# Two equations, one line

Where does a liquid alloy coexist with its solid? The algebra asks for equal chemical potentials, once for component A and once for B. Below, both conditions are solved at 1549 K for a model alloy with melting data close to those of Si–Ge, with regular-solution mixing in each phase. The straight line touching both Gibbs energy curves has been subtracted in panel (a), so it lies flat at zero.

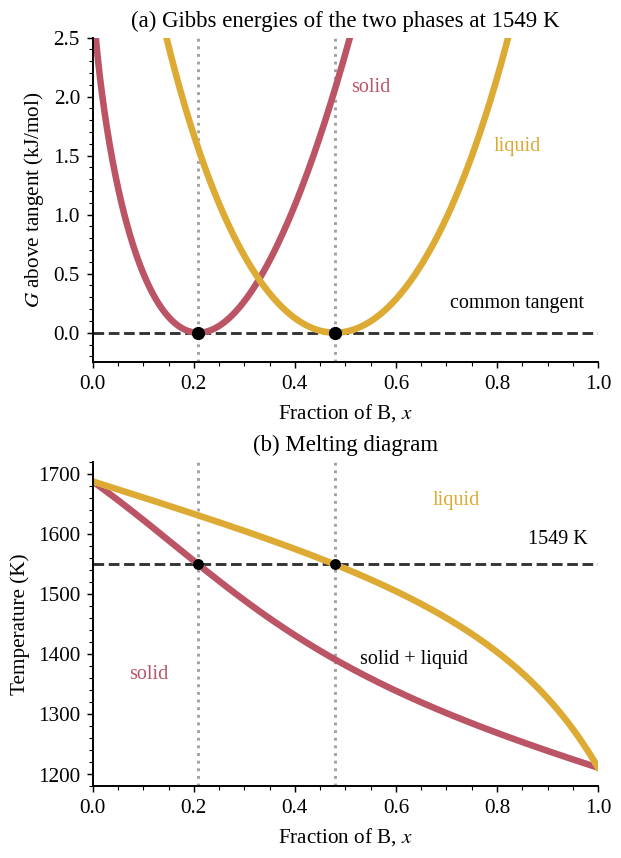

## Reading the tangent

**1. Where in panel (a) are the two equal-potential equations?**

At the two ends of the dashed line. A tangent to a molar Gibbs energy curve meets $x=0$ at the chemical potential of A and $x=1$ at that of B. Equal potentials in both phases therefore mean equal intercepts at both edges, and two intercepts fix one line.

Subtracting that line moves neither contact point. It also explains why the contacts appear as minima: before subtraction, both curves have the slope of the tangent there. Changing the reference energy of pure B would tilt everything together and leave the dotted verticals, and hence the phase boundaries in (b), where they are.

**2. Can a melt with $x=0.40$ freeze at 1549 K without changing composition?**

No. Go straight up at $x=0.40$: the solid curve lies above the liquid one by nearly 1 kJ/mol, so freezing at fixed composition would raise the Gibbs energy. Yet the liquid itself lies slightly above the dashed line, so the alloy can still lower its energy by forming a solid poorer in B, which leaves the remaining melt richer in B.

At $x=0.25$ the order of the curves is reversed. Partitionless freezing is now downhill, although the resulting solid is still only metastable, because this composition also lies between the dotted lines. The crossing of the two curves separates these cases. Followed through temperature, it traces the $T_0$ line, which runs inside the lens of panel (b).

**3. What does an alloy at that crossing gain by splitting into two phases?**

Its gain is the height of the crossing above the dashed line, the same whether it starts as all solid or all liquid. Read that height and compare it with $RT=12.9$ kJ/mol, where $R$ is the gas constant and $T$ the temperature: it is less than a twentieth.

The small gain still requires a large redistribution. With the crossing at $x\approx0.33$ and the contacts at 0.21 and 0.48, the lever rule gives a liquid fraction of

$$\frac{0.33-0.21}{0.48-0.21}\approx0.44.$$

## From curvature to slope

**4. Why is the solidus about twice as steep as the liquidus at 1549 K?**

First measure it. Between 1600 and 1500 K in panel (b), the red solidus advances by about 0.15 in $x$, the yellow liquidus by about 0.30. The steepness ratio is therefore about 2.0.

Differentiating the tangent condition along the coexistence lines gives, for each phase $i$ (S for solid, L for liquid),

$$\left|\frac{dT}{dx_i}\right|=\frac{(x_L-x_S)\,G_i''}{\Delta S_i}.$$

Here $x_S$ and $x_L$ are the contact compositions, and $G_i''$ is the curvature of the Gibbs energy at contact. $\Delta S_i$ is the entropy gained per mole transferred from solid to liquid, with both phases held at their contact compositions; the transferred material has composition $x_S$ for $i=L$ and $x_L$ for $i=S$.

The gap $x_L-x_S$ is common to both lines, so curvature and entropy must supply the ratio. Cut both bowls in panel (a) at 0.5 kJ/mol: the solid's is about 0.24 wide, the liquid's about 0.32. For a parabola, curvature varies as the inverse square of this width, giving

$$\frac{G_S''}{G_L''}\approx\left(\frac{0.32}{0.24}\right)^2\approx1.8.$$

The remaining factor, $2.0/1.8\approx1.1$, belongs to the entropies: the model gives $\Delta S_L/\Delta S_S\approx1.1$. Most of the difference in steepness thus comes from the narrower solid bowl. When cooling shifts the tangent, its contact point slides less far along the more sharply curved phase.

The run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
